\section*{Derivative of an operator exponential and divided differences}

\paragraph{``Let $A$ depend on a parameter.''}
The Hilbert space has finite dimension. The operator $A(s)$ depends on a real parameter $s$ and has a continuous derivative $A'=dA/ds$. On a scalar function, a prime denotes the derivative with respect to its own argument. The exponential is defined by $e^A=\sum_{k\ge0}A^k/k!$. Since $\|A^k\|\le\|A\|^k$ in the operator norm, the series converges uniformly on bounded sets of operators, and $e^A$ is continuous in $A$. For fixed $A$ and real $u,v$, termwise differentiation gives $de^{uA}/du=Ae^{uA}=e^{uA}A$, and multiplication of the series gives $e^{uA}e^{vA}=e^{(u+v)A}$. We write $\mathrm{ad}_AX=[A,X]=AX-XA$. Hermiticity is not assumed until an eigenbasis is introduced.

\paragraph{``Mind the order of the factors.''}
The product rule holds for operators if each factor keeps its place, so for $k\ge1$
\begin{equation}\label{eq:power}
\frac{d}{ds}A^k=\sum_{l=0}^{k-1}A^l\,A'\,A^{k-1-l}.
\end{equation}
If $A'$ commutes with $A$, the $k$ terms are equal and the scalar rule $kA^{k-1}A'$ results. Otherwise the scalar rule fails already for $k=2$, where the sum is $2AA'-[A,A']$. The derivative of $e^A$ must therefore account for every position that $A'$ can take among the factors $A$.

\paragraph{``The derivative is an integral.''}
Take two fixed operators $A$ and $C$, and form $G(u)=e^{uC}e^{(1-u)A}$, which runs from $G(0)=e^A$ to $G(1)=e^C$. In differentiating, place $C$ to the right of its exponential and $A$ to the left of its own. Then $dG/du=e^{uC}(C-A)e^{(1-u)A}$, and integration gives
\begin{equation}\label{eq:difference}
e^C-e^A=\int_0^1 e^{uC}\,(C-A)\,e^{(1-u)A}\,du .
\end{equation}
Now set $A=A(s)$ and $C=A(s+h)$, and divide by $h$. As $h\to0$, the quotient $(C-A)/h$ tends to $A'$. Also $e^{uC}$ tends to $e^{uA}$ uniformly for $0\le u\le1$, because a continuous function is uniformly continuous on a compact set. The limit may thus be taken under the integral:
\begin{equation}\label{eq:duhamel}
\frac{d}{ds}e^{A}=\int_0^1 e^{uA}\,A'\,e^{(1-u)A}\,du .
\end{equation}
The variable $u$ takes over the role of the position index $l$ in \eqref{eq:power}. If $[A,A']=0$, the integrand is constant and equals $e^AA'$.

\paragraph{``Pull out $e^A$ and divide by $\mathrm{ad}_A$.''}
Replacing $u$ by $1-u$ in \eqref{eq:duhamel} turns the integrand into $e^AY(u)$, with $Y(u)=e^{-uA}A'e^{uA}$. Differentiation gives $dY/du=-[A,Y]=-\mathrm{ad}_AY$, with $Y(0)=A'$. This is a linear differential equation with constant coefficients on the space of operators, and its unique solution is $Y(u)=e^{-u\,\mathrm{ad}_A}A'$. Integrate the exponential series term by term, using $\int_0^1u^k\,du/k!=1/(k+1)!$:
\begin{equation}\label{eq:ad}
\begin{aligned}
\frac{d}{ds}e^A
&=e^A\sum_{k=0}^{\infty}\frac{(-\mathrm{ad}_A)^k}{(k+1)!}\,A'
 =e^A\,\frac{1-e^{-\mathrm{ad}_A}}{\mathrm{ad}_A}\,A'\\
&=e^A\Bigl(A'-\tfrac12[A,A']+\tfrac16[A,[A,A']]-\dots\Bigr).
\end{aligned}
\end{equation}
The fraction stands for the power series of the entire function $(1-e^{-z})/z$, whose value at $z=0$ is $1$. It cannot stand for a division, since $\mathrm{ad}_A$ annihilates the identity operator and so has no inverse. The series converges for every $A$, because $\|\mathrm{ad}_AX\|\le2\|A\|\,\|X\|$.

\paragraph{``Go to the eigenbasis.''}
From here on $A(s)$ is Hermitian. At the value of $s$ under consideration choose an orthonormal basis with $A|m\rangle=a_m|m\rangle$, and hold this basis fixed. Thus $A'_{mn}=\langle m|A'|n\rangle$ is a matrix element of the derivative, and no eigenvector is differentiated. Between $\langle m|$ and $|n\rangle$ the exponentials in \eqref{eq:duhamel} become numbers:
\begin{equation}\label{eq:expbasis}
\Bigl\langle m\Bigl|\frac{de^A}{ds}\Bigr|n\Bigr\rangle
=A'_{mn}\int_0^1e^{ua_m+(1-u)a_n}\,du
=A'_{mn}\,\exp[a_m,a_n].
\end{equation}
Square brackets after a function denote its divided difference,
\begin{equation}\label{eq:dd}
f[a,b]=\int_0^1f'\bigl(ua+(1-u)b\bigr)\,du=
\begin{cases}
\dfrac{f(a)-f(b)}{a-b},&a\ne b,\\[1ex]
f'(a),&a=b.
\end{cases}
\end{equation}
The integral form shows that $f[a,b]$ is symmetric and continuous when $f'$ is continuous, and that its modulus is at most the maximum of $|f'|$ between $a$ and $b$. The second case covers the diagonal elements, and equally the off-diagonal elements inside a degenerate eigenspace. Equation \eqref{eq:ad} leads to the same result: $|m\rangle\langle n|$ is an eigenvector of $\mathrm{ad}_A$ with eigenvalue $z=a_m-a_n$, and $e^{a_m}(1-e^{-z})/z=\exp[a_m,a_n]$.

\paragraph{``The same holds for any function.''}
The premise is that $f$ is continuously differentiable on a compact interval $I$, which contains the spectrum of $A(s)$ for all $s$ in a compact neighbourhood of the point considered. With $f(A)=\sum_mf(a_m)|m\rangle\langle m|$, the claim is
\begin{equation}\label{eq:general}
\Bigl\langle m\Bigl|\frac{df(A)}{ds}\Bigr|n\Bigr\rangle
=A'_{mn}\,f[a_m,a_n].
\end{equation}
For $f(a)=a^k$, equation \eqref{eq:power} multiplies $A'_{mn}$ by $\sum_{l=0}^{k-1}a_m^la_n^{k-1-l}$. This geometric sum equals $(a_m^k-a_n^k)/(a_m-a_n)$ for distinct eigenvalues and $ka_m^{k-1}$ for equal ones. By linearity the claim holds for polynomials.

For general $f$, let $\Delta_f(s)$ be the operator whose elements are the right side of \eqref{eq:general}. In terms of the projectors $P_a$ on the eigenspaces it is $\sum_{a,b}f[a,b]P_aA'P_b$, so it does not depend on the basis chosen within an eigenspace. By the Weierstrass theorem there are polynomials $g_j$ with $g_j'\to f'$ uniformly on $I$. Choosing their constants so that $g_j=f$ at one point makes $g_j\to f$ uniformly as well, whence $g_j(A)\to f(A)$. In the basis-independent norm $\|X\|_2=(\sum_{mn}|X_{mn}|^2)^{1/2}$, the bound that follows from \eqref{eq:dd} gives
\begin{equation}\label{eq:bound}
\Bigl\|\frac{dg_j(A)}{ds}-\Delta_f\Bigr\|_2
\le\max_I|g_j'-f'|\;\|A'\|_2 .
\end{equation}
The continuous function $\|A'\|_2$ is bounded on the neighbourhood, so the derivatives converge uniformly in $s$. When functions converge and their continuous derivatives converge uniformly, the limit of the derivatives is the derivative of the limit. This proves \eqref{eq:general}.

\paragraph{``Level crossings do no harm.''}
The proof needed no derivative of an eigenvalue, and a two-level case shows what this gains. For real $a$ take
\begin{equation}\label{eq:two}
A=\begin{pmatrix}a&s\\ s&-a\end{pmatrix},\qquad
e^A=\cosh r+\frac{\sinh r}{r}\,A,\qquad r=\sqrt{a^2+s^2},
\end{equation}
where the exponential follows from $A^2=r^2$. For $a\ne0$ we have $dr/ds=0$ at $s=0$, so the derivative of $e^A$ there is $A'\sinh a/a$. This agrees with \eqref{eq:expbasis}, since $\exp[a,-a]=\sinh a/a$. The product $e^AA'$ would instead have the unequal off-diagonal elements $e^a$ and $e^{-a}$. For $a=0$ the ordered eigenvalues $\pm|s|$ have no derivative at $s=0$. Yet $e^A=\cosh s+A'\sinh s$ has the derivative $A'$ there, as $\exp[0,0]=1$ requires.

\paragraph{``Under the trace the order does not matter.''}
The trace sums the diagonal elements of \eqref{eq:general}, for which the divided difference is $f'(a_m)$. Since $f'(A)$ is diagonal in the same basis,
\begin{equation}\label{eq:trace}
\frac{d}{ds}\operatorname{tr}f(A)=\sum_mf'(a_m)A'_{mm}
=\operatorname{tr}\bigl(f'(A)A'\bigr),
\end{equation}
whether or not $A'$ commutes with $A$. At the second derivative the divided differences return. Let $A=A_0+sV$ with fixed Hermitian $A_0$ and $V$, and let $f''$ be continuous on $I$. The first derivative is $\operatorname{tr}(f'(A)V)$. Apply \eqref{eq:general} to the function $f'$ and use $V_{nm}=V_{mn}^*$:
\begin{equation}\label{eq:second}
\frac{d^2}{ds^2}\operatorname{tr}f(A)=\sum_{m,n}|V_{mn}|^2\,f'[a_m,a_n].
\end{equation}

\paragraph{``Differentiate the partition function twice.''}
Let $H=H_0-BM$, where $B$ is a magnetic field along $z$ and $M$ is the $z$ component of the magnetic moment. Both $H_0$ and $M$ are Hermitian and independent of $B$. The system is in canonical equilibrium at a fixed temperature $T>0$, with $\beta=1/k_BT$ and $Z=\operatorname{tr}e^{-\beta H}$. The eigenstates of $H$ have energies $E_m$ and probabilities $p_m=e^{-\beta E_m}/Z$. Put $A=-\beta H$, $s=B$, $V=\beta M$ and $f=\exp$. Equation \eqref{eq:trace} gives $dZ/dB=\beta Z\langle M\rangle$. The isothermal response is therefore
\begin{equation}\label{eq:kappadef}
\kappa=\frac{d\langle M\rangle}{dB}
=\frac1\beta\frac{d^2\ln Z}{dB^2}
=\frac{1}{\beta Z}\frac{d^2Z}{dB^2}-\beta\langle M\rangle^2 .
\end{equation}
By \eqref{eq:second}, $d^2Z/dB^2=\beta^2\sum_{mn}|M_{mn}|^2\exp[-\beta E_m,-\beta E_n]$. The denominator of this divided difference is $\beta(E_n-E_m)$, so
\begin{equation}\label{eq:kappa}
\kappa=\sum_{m,n}|M_{mn}|^2K_{mn}-\beta\langle M\rangle^2,\qquad
K_{mn}=\begin{cases}
\dfrac{p_m-p_n}{E_n-E_m},&E_m\ne E_n,\\[1ex]
\beta p_m,&E_m=E_n.
\end{cases}
\end{equation}
We call the terms with equal energies, together with $-\beta\langle M\rangle^2$, the Curie part $\kappa_C$, and the terms with unequal energies the Van Vleck part $\kappa_V$. They are the two cases of one divided difference. As a gap closes, a Van Vleck term therefore passes continuously into a Curie term, in spite of its energy denominator.

\paragraph{``The response is bounded by the fluctuation of the moment.''}
Put $y=\beta(E_n-E_m)/2$. Then $(p_m-p_n)/(p_m+p_n)=\tanh y$, and both cases of $K_{mn}$ are contained in
\begin{equation}\label{eq:tanh}
K_{mn}=\beta\,\frac{p_m+p_n}{2}\,\frac{\tanh y}{y}.
\end{equation}
The last factor is $1$ at $y=0$ and lies strictly between $0$ and $1$ elsewhere. Since $\sum_{mn}|M_{mn}|^2(p_m+p_n)/2=\langle M^2\rangle$, it follows that
\begin{equation}\label{eq:ineq}
\kappa\le\kappa_F\equiv\beta\bigl(\langle M^2\rangle-\langle M\rangle^2\bigr).
\end{equation}
Equality is equivalent to the vanishing of all $M_{mn}$ between different energies, that is, to $[H,M]=0$. The bound $\kappa_F$ is what the scalar chain rule, $de^{-\beta H}/dB\to\beta e^{-\beta H}M$, would give for the response. That rule thus overestimates $\kappa$ whenever the moment is not conserved.

\paragraph{``Apply this to the levels of Eu$^{3+}$.''}
As a model of the ion we assume a single term with $L=S=3$, which has 49 states, and a spin--orbit constant $\lambda>0$. Angular momenta are in units of $\hbar$, and the spin $g$ factor is set to 2. The model has no crystal field and no term in $B^2$:
\begin{equation}\label{eq:model}
H_0=\lambda(\mathbf L\cdot\mathbf S+12),\qquad
M=-\mu_B(L_z+2S_z).
\end{equation}
With $\mathbf J=\mathbf L+\mathbf S$ and $\mathbf L^2=\mathbf S^2=12$, this is $H_0=\lambda\mathbf J^2/2$. The states $|J,q\rangle$, where $q$ is the eigenvalue of $J_z$, have energies $E_J=\lambda J(J+1)/2$ for $J=0,\dots,6$. Neighbouring levels are separated by $E_{J+1}-E_J=\lambda(J+1)$. We evaluate $\kappa$ at $B=0$.

\paragraph{``The matrix elements are known.''}
They follow from a symmetry and a sum rule. With $\mathbf D=\mathbf S-\mathbf L$,
\begin{equation}\label{eq:split}
M=-\mu_B\bigl(\tfrac32J_z+\tfrac12D_z\bigr).
\end{equation}
Because $L=S$, the orbital and spin factors of the space can be interchanged. By the symmetry of the Clebsch--Gordan coefficients this multiplies $|J,q\rangle$ by $(-1)^J$, while it reverses the sign of $\mathbf D$. Hence $D_z$ has no elements between levels whose $J$ differ by an even number. As the $z$ component of a vector operator it conserves $q$ and changes $J$ by at most one (Wigner--Eckart theorem). So $D_z$ connects $J$ with $J\pm1$ and supplies the Van Vleck part, while $J_z$ supplies the Curie part. The diagonal elements of $M$ are proportional to $q$, so $\langle M\rangle=0$ at $B=0$.

Define $W_J=\sum_q|\langle J+1,q|D_z|J,q\rangle|^2$, with $W_{-1}=0$. Inserting a complete set of states shows that the trace of $D_z^2$ over level $J$ is $W_J+W_{J-1}$. By rotational invariance this is one third of the trace of $\mathbf D^2=2\mathbf L^2+2\mathbf S^2-\mathbf J^2=48-\mathbf J^2$ over the level. Thus
\begin{equation}\label{eq:W}
\begin{aligned}
W_J+W_{J-1}&=\tfrac13(2J+1)\bigl[48-J(J+1)\bigr],\\
W_J&=\tfrac13(J+1)\bigl[49-(J+1)^2\bigr].
\end{aligned}
\end{equation}
The second line solves the first because $(J+1)^3+J^3=(2J+1)(J^2+J+1)$. It meets the starting value $W_{-1}=0$ and gives $W_6=0$, as the absence of a level $J=7$ demands.

\paragraph{``Summing over the levels gives the susceptibility.''}
Put $x=\beta\lambda$ and $w_J=e^{-xJ(J+1)/2}$, so that $Z=\sum_J(2J+1)w_J$ and $\langle\mathbf J^2\rangle=\sum_J(2J+1)J(J+1)w_J/Z$. Within one level, $\sum_qq^2=J(J+1)(2J+1)/3$. The factor $(3/2)^2$ from \eqref{eq:split} then yields
\begin{equation}\label{eq:curie}
\kappa_C=\frac{\mu_B^2}{\lambda}\,\frac{3x}{4}\,\langle\mathbf J^2\rangle .
\end{equation}
Each pair of neighbouring levels occurs twice in \eqref{eq:kappa}, each time with the strength $\mu_B^2W_J/4$. The gap cancels the factor $J+1$ in $W_J$:
\begin{equation}\label{eq:vv}
\kappa_V=\frac{\mu_B^2}{6\lambda Z}\sum_{J=0}^{5}\bigl[49-(J+1)^2\bigr](w_J-w_{J+1})
=\frac{\mu_B^2}{6\lambda}\Bigl(\frac{49}{Z}-1\Bigr).
\end{equation}
For the last step, collect the coefficient of each $w_J$. It is $J^2-(J+1)^2=-(2J+1)$ for $J\ge1$, and $49-1$ for $J=0$, so the sum equals $49-Z$. The bound \eqref{eq:ineq} follows from the same traces. The product $J_zD_z$ has no diagonal elements, $\langle J_z^2\rangle=\langle\mathbf J^2\rangle/3$ and $\langle D_z^2\rangle=(48-\langle\mathbf J^2\rangle)/3$, so
\begin{equation}\label{eq:fluct}
\kappa_F=\frac{\mu_B^2}{\lambda}\,x\Bigl(4+\tfrac23\langle\mathbf J^2\rangle\Bigr).
\end{equation}

For $x\to\infty$ we have $Z\to1$ and $x\langle\mathbf J^2\rangle\to0$. The response tends to the constant $8\mu_B^2/\lambda$, although the ground state has no mean moment, whereas $\kappa_F$ diverges as $4\beta\mu_B^2$. For $x\to0$ we have $\langle\mathbf J^2\rangle\to24$ and $Z=49(1-12x+\dots)$. To leading order $\kappa_C=18\beta\mu_B^2$ and $\kappa_V=2\beta\mu_B^2$. Their sum equals the leading term $20\beta\mu_B^2$ of $\kappa_F$, as \eqref{eq:tanh} requires when every $y$ tends to zero.

\paragraph{``Putting in numbers.''}
Take a model oxide film doped with independent ions of this kind, with an assumed constant $\lambda=$ 40 meV and an assumed number density $\rho$ of 1 per nm$^3$. Each ion is taken to feel the applied field, so the ions contribute $\chi=\mu_0\rho\kappa$ to the SI volume susceptibility. The results below belong to this model.

At $T=$ 300 K we have $x=$ 1.55 and $Z=$ 1.69. The levels $J=0$, $1$ and $2$ hold the fractions 0.593, 0.378 and 0.0286 of the ions, and $\langle\mathbf J^2\rangle=$ 0.933. In units of $\mu_B^2/\lambda$, equations \eqref{eq:curie} and \eqref{eq:vv} give a Curie part of 1.083 and a larger Van Vleck part of 4.673, for a total of 5.756. This total can be checked without divided differences. Diagonalising the $49\times49$ matrix $H$ at $\mu_BB/\lambda=$ 0.001 and forming $2\ln[Z(B)/Z(0)]/(\beta B^2)$, whose limit for $B\to0$ is \eqref{eq:kappadef}, gives 5.756 in the same units.

The scalar chain rule would give the value \eqref{eq:fluct}, which is 7.151 and so too large by 24.2 percent. It replaces each factor $\tanh y/y$ by $1$, while for the pair $J=0,1$ that factor is 0.839. With the divided differences kept, the ions of the model film contribute $10^6\chi=$ 97.1 at 300 K, below the limit $10^6\chi=$ 135 reached as $T\to0$.

The plot below shows $\kappa$, its two parts and the bound $\kappa_F$ against temperature, at $B=0$ and for $\lambda=$ 40 meV. On cooling, the Curie part dies out and the Van Vleck part levels off at $8\mu_B^2/\lambda$, while the value $\kappa_F$ of the scalar chain rule keeps growing. On heating, the Curie part overtakes the Van Vleck part, and $\kappa$ approaches $\kappa_F$ from below as the factors $\tanh y/y$ tend to $1$.

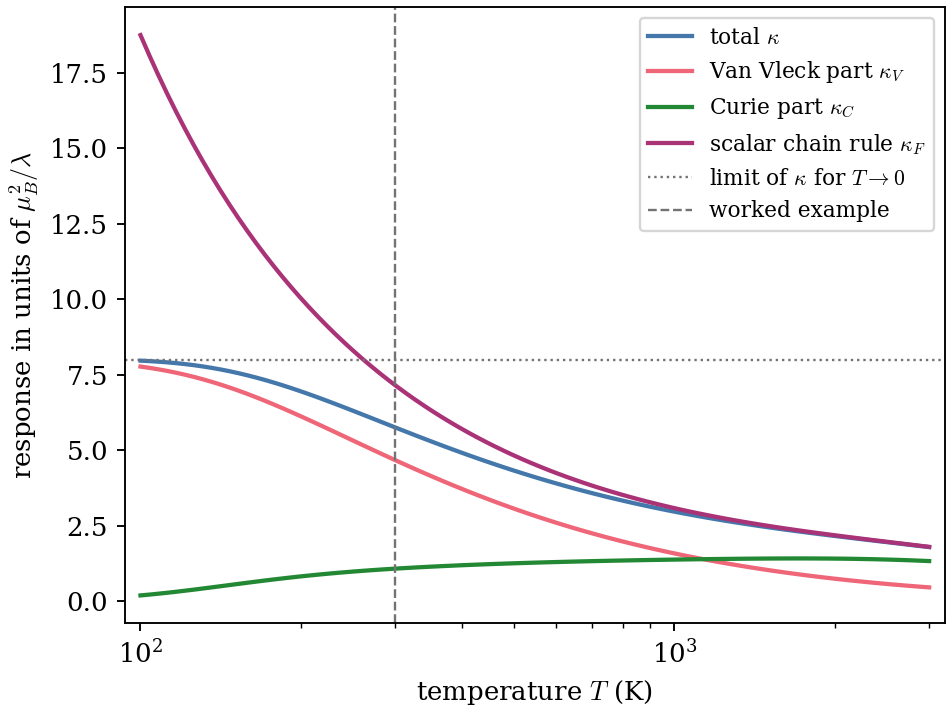

